# Numerical schemes for a wave under a barrier

Where the potential energy $V$ exceeds a particle's energy $E$, its quantum wave function does not oscillate. Under a constant barrier a decaying wave shrinks by the factor $e^{-s}$ over each grid step of length $h$, with

$$s=h\sqrt{\frac{V-E}{\kappa}},\qquad \kappa=\frac{\hbar^2}{2m}.$$

Here $m$ is the particle's mass and $\hbar$ the reduced Planck constant. For an electron, $\kappa=0.0381\ \mathrm{eV\,nm^2}$. A computer that advances the wave from point to point reproduces this decay only approximately, and the best scheme depends on $s$.

**The three-point scheme** obtains the curvature of the wave from its values at a point and the two neighbours. **Johnson's scheme** is equivalent to laying a parabola over each pair of steps and weighting the energies by Simpson's rule. It costs one extra operation: at every odd-numbered grid point it divides by

$$F=1-\frac{s^2}{6}.$$

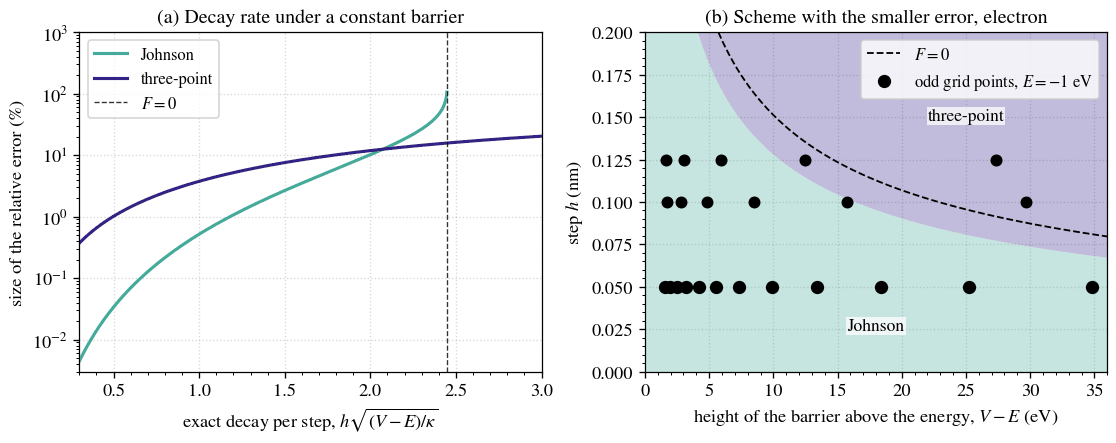

## Short steps: Johnson

In panel (a), follow both curves from $s=1$ back to $s=0.5$, which amounts to halving the step. The dark blue error falls about fourfold, the teal error about sixteenfold. These are the marks of errors that grow as $h^2$ and $h^4$.

The gain can be counted in grid points. Along the horizontal line at $10^0$, that is 1%, the dark blue curve is met near $s=0.5$ and the teal one near $s=1.2$. For this accuracy Johnson's steps may be more than twice as long, so fewer than half as many are needed.

## Long steps: three-point

The teal curve steepens towards the dashed line, where $s=\sqrt6$ and the division by $F$ becomes a division by zero. The three-point scheme contains no such division, and its curve passes the line smoothly.

The lead changes hands before that, where the curves cross. There the true wave shrinks to about one eighth in a single step. The height of the crossing shows what the three-point scheme's victory is worth: from there on, its own error is above 10%. It wins by failing gently, and a calculation that needs an accurate decay should use a shorter step instead.

## From one crossing to a map

Panel (b) translates the crossing into steps and barrier heights for an electron. At $V-E=10$ eV the natural decay length is

$$\sqrt{\frac{0.0381}{10}}\ \mathrm{nm}\approx0.062\ \mathrm{nm}.$$

Multiply this by the value of $s$ at the crossing in panel (a). The product, about 0.13 nm, is the height of the coloured boundary above 10 eV. Since the boundary follows $1/\sqrt{V-E}$, a barrier four times as high halves the step at which the schemes are equally good.

The black dots apply the map to a model electron with two coupled channels, repelled by a steep core. Each row is one choice of step, and each dot gives the barrier height at an odd-numbered grid point, using the lower of the two potential energies found there. The dots farthest to the right lie deepest in the core.

- **Step 0.125 nm.** The two rightmost dots are both in the three-point region, but they differ in kind. One lies below the dashed curve, where Johnson's scheme still gives a decay, though a less accurate one. The other lies above it, where $F$ is negative and strong repulsion acts in the recurrence like strong attraction.
- **Step 0.1 nm.** One dot is still beyond the dashed curve. Another sits almost on the coloured boundary, so there the choice hardly matters.
- **Step 0.05 nm.** Every dot shown is in Johnson's region, at the price of twice as many steps as for 0.1 nm.

Because the core is steep, the potential changes appreciably from one point to the next. The map, derived for a constant barrier, is therefore a guide to the local behaviour and does not give the error of an energy level.

## When only a count is wanted

Both schemes can also count the energy levels below $E$ in one sweep across the grid; with a single channel, they count sign changes of the wave. For this task Johnson's scheme remains usable beyond the dashed curve. $F$ has one value for each potential energy at a point, and each negative value adds one false count. The dot beyond the curve at 0.1 nm thus stands for two, since the higher potential energy lies beyond it too. The program computes $F$ anyway, so it can subtract them all. The corrected count is exact for the problem on the grid, even where the decay itself is poorly reproduced.